Bean–Rodbell criterion for a first-order magnetovolume transition

STATEMENT

A ferromagnet has N localised moments of angular momentum J per unit reference volume. Its ordering temperature depends on the strain ω = (V − V0)/V0 as

Tc(ω) = T0(1 + βω).

V0 is the volume at zero pressure and zero magnetisation, and κ is the compressibility at fixed magnetisation. Define

η = 40 N kB κ T0 β² [J(J+1)]² / [(2J+1)⁴ − 1].

(a) With the strain eliminated at zero pressure, the m⁴ coefficient of the free energy at T = T0 is proportional to 1 − η, with a positive factor.
(b) For η > 1 the transition is first order and lies above T0. For J = 1 and η ≤ 1 it is continuous and lies at T0.
(c) Under pressure p, the m² coefficient vanishes at Tp = T0(1 − βκp), so dTp/dp = −βκT0. For η > 1 the first-order transition temperature T1 has a different slope, given in Problem 4.

Premises and conventions: molecular-field theory in zero magnetic field; m = M/Msat with 0 ≤ m ≤ 1; N, κ, β and T0 constant; κ > 0 and βκp < 1. Lattice terms other than the elastic energy depend on neither m nor ω. Free energies are per unit reference volume. Two abbreviations are used:

A = 3J / [2(J+1)],  C = 9[(2J+1)⁴ − 1] / [320(J+1)⁴].

PROBLEM 1. Eliminating the strain

Let NkBσ(m) be the entropy lost on magnetising to m. Apart from terms independent of m and ω, the free energy is

g = −A N kB T0(1 + βω)m² + ω²/(2κ) + pω + N kB T σ(m).

Show that minimisation over ω gives

g = N kB [Tσ(m) − A Tp m²] − ½κ(A N kB T0 β)² m⁴ − ½κp².

Solution. The derivative with respect to ω vanishes at

ω = κ(A N kB T0 β m² − p).

This is a minimum, because the second derivative is 1/κ > 0. The terms containing ω have the form ω²/(2κ) − ωf, with f = A N kB T0 β m² − p. Their minimum is −κf²/2. Expanding the square gives three terms: one in m⁴, one in p², and the cross term +κp A N kB T0 β m². The cross term changes T0 into Tp in the m² term.

PROBLEM 2. The entropy to fourth order

Show that σ(m) = A m² + C m⁴ + O(m⁶).

Solution. At fixed m the entropy is largest when the levels μ = −J, …, J have weights proportional to exp(xμ/J). With Z the sum of these weights,

m = d ln Z/dx,  σ = ln(2J+1) − ln Z + xm,  dσ/dm = x.

The geometric sum is Z = sinh[(2J+1)y]/sinh y, with y = x/(2J). From ln(sinh z/z) = z²/6 − z⁴/180 + O(z⁶) follows

ln Z = ln(2J+1) + ax²/2 − bx⁴/4 + O(x⁶),
a = (J+1)/(3J),  b = [(2J+1)⁴ − 1]/(720J⁴).

Hence m = ax − bx³ + O(x⁵), and inversion gives x = m/a + bm³/a⁴ + O(m⁵). Integration over m yields

σ = m²/(2a) + bm⁴/(4a⁴) + O(m⁶).

Inserting a and b gives 1/(2a) = A and b/(4a⁴) = C.

At fixed ω, ∂g/∂m = 0 reads ½Tx = A Tc(ω)m. Since x = 2Am to first order, the m² coefficient at fixed strain vanishes at T = Tc(ω), which confirms the prefactor A in Problem 1.

PROBLEM 3. The criterion

Show that the m⁴ coefficient is N kB C(T − ηT0), and that η > 1 makes the transition at p = 0 first order for every J.

Solution. Problems 1 and 2 give the m⁴ coefficient

N kB C T − ½κ(A N kB T0 β)² = N kB C(T − ηT0),

where η = ½κ N kB T0 β² A²/C. Since ½A²/C = 40 [J(J+1)]²/[(2J+1)⁴ − 1], this is the η of the statement. At T = T0 the coefficient is N kB C T0(1 − η), which proves (a).

For the order of the transition, compare a state m > 0 with m = 0. Its free energy is lower exactly when T < Θ(m), where

Θ(m) = [A Tp m² + ηC T0 m⁴]/σ(m).

The transition temperature T1 is therefore the least upper bound of Θ. At p = 0 and small m,

Θ = T0[1 + (C/A)(η − 1)m² + O(m⁴)].

For η > 1, Θ rises above its limit T0 at m → 0. Its maximum T1 > T0 is then reached at some m1 > 0. At T1 the m² coefficient N kB A(T1 − T0) is positive, so m = 0 is still a local minimum, with the same free energy as m1. The magnetisation jumps, and the transition is first order.

Under pressure the same argument holds with ηT0/Tp in place of η.

PROBLEM 4. J = 1 at any magnetisation, and the pressure slope

For J = 1, show that η ≤ 1 gives a continuous transition at p = 0. For η > 1, show that m1 is unique and that

dT1/dp = −βκT0 · A m1²/σ(m1).

Solution. For J = 1, A = 3/4 and C = 9/64. With r = √(4 − 3m²), solving m = 2 sinh x/(1 + 2 cosh x) for x gives

x = ln{(m + r)/[2(1 − m)]},  σ = mx + ln(r − 1),
d²σ/dm² = dx/dm = (1 + 1/r)/(1 − m²).

Both 1/r and 1/(1 − m²) have power series in u = m² with positive coefficients for u < 1. So D(u) = σ/m² also has positive coefficients, and it begins with A + Cu.

If η ≤ 1, then A + ηCu ≤ A + Cu < D(u) for u > 0. Hence Θ < T0 for every m > 0, and Θ → T0 as m → 0. The transition lies at T0. There m = 0 is the unique minimum, so by continuity of g the equilibrium m tends to zero as T rises to T0. This completes (b).

If η > 1, the function A Tp + ηC T0 u − T1 D(u) is strictly concave in u and has maximum value zero at p = 0, so it has one zero, u1 = m1². The maximum of Θ is not at m = 1, because dσ/dm = x grows without bound there. Thus ∂Θ/∂m = 0 at m1, and the shift of m1 with pressure does not enter dT1/dp to first order. Differentiating Θ at fixed m1 gives the stated slope at p = 0. Since σ > A m² for m > 0, T1 shifts more slowly than Tp if β ≠ 0.

The plot below shows Θ(m)/T0 for J = 1 at p = 0 and four values of η. For η ≤ 1 the curves fall from their limit 1 at m → 0, so the transition lies at T0. For η > 1 they first rise to a maximum at m1, whose height is T1/T0; the larger η is higher and has its maximum at larger m.

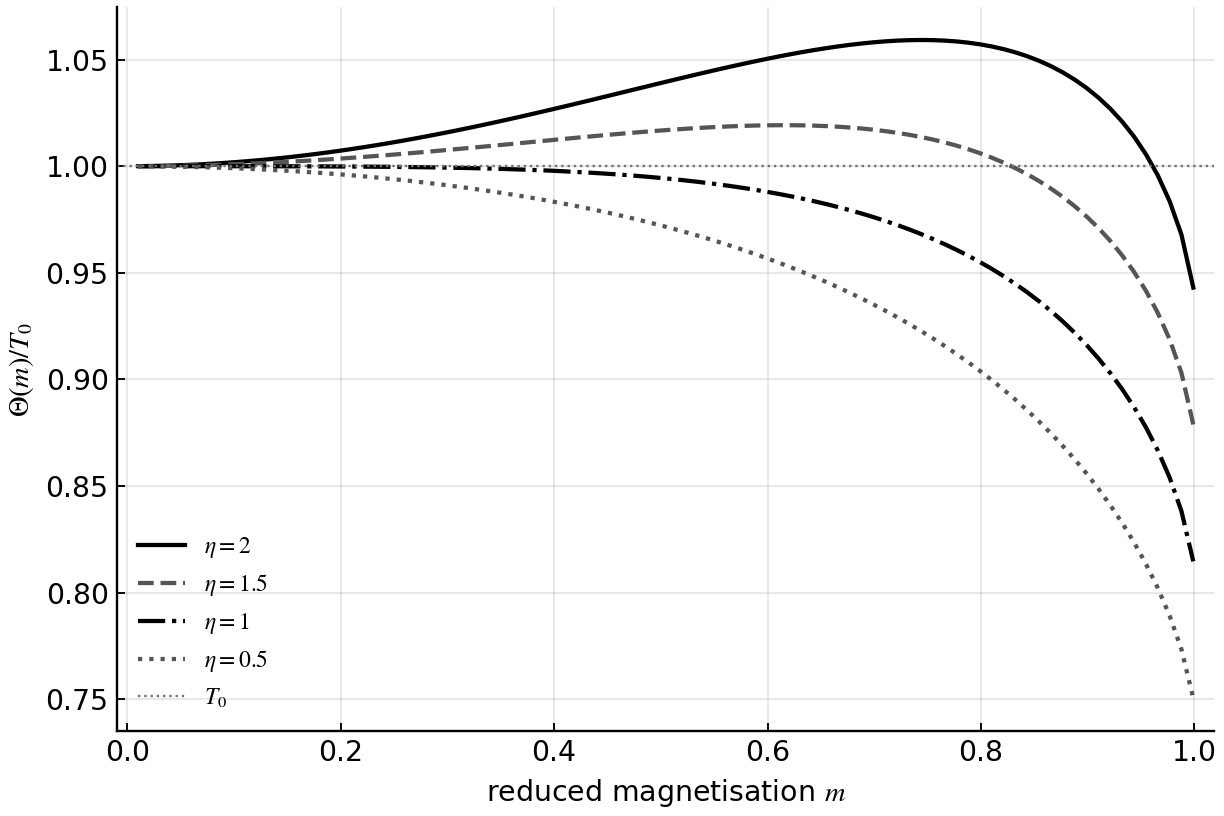

PROBLEM 5. A model of La(Fe,Si)₁₃ near 195 K

Treat the Fe atoms of La(Fe,Si)₁₃ as localised moments. All material parameters are assumed: J = 1, N = 60 nm⁻³, κ = 0.008 GPa⁻¹, T0 = 190 K and β = 25. Find the order of the transition at p = 0, its temperature, its jumps and its pressure slope.

Solution. For J = 1 the criterion reduces to η = 2κ N kB T0 β², which gives

η = 1.57.

This exceeds 1, so the model's transition is first order. With the other parameters fixed, the boundary η = 1 lies at |β| = 19.9.

Maximising Θ(m) with the σ(m) of Problem 4 gives

m1 = 0.642,  T1 = 194.6 K.

On cooling through T1 in equilibrium, m jumps from zero to m1. The volume strain rises by

Δω = κ A N kB T0 β m1² = 0.973 %,

and the entropy per unit reference volume falls by N kB σ(m1) = 281 kJ m⁻³ K⁻¹.

The two pressure slopes at p = 0 are

dTp/dp = −38.0 K GPa⁻¹,
dT1/dp = −34.7 K GPa⁻¹.

The second equals −Δω/[N kB σ(m1)], as the Clausius–Clapeyron relation requires. In this model the first-order transition follows the second slope, while the first describes the temperature at which the state m = 0 loses its local stability on cooling.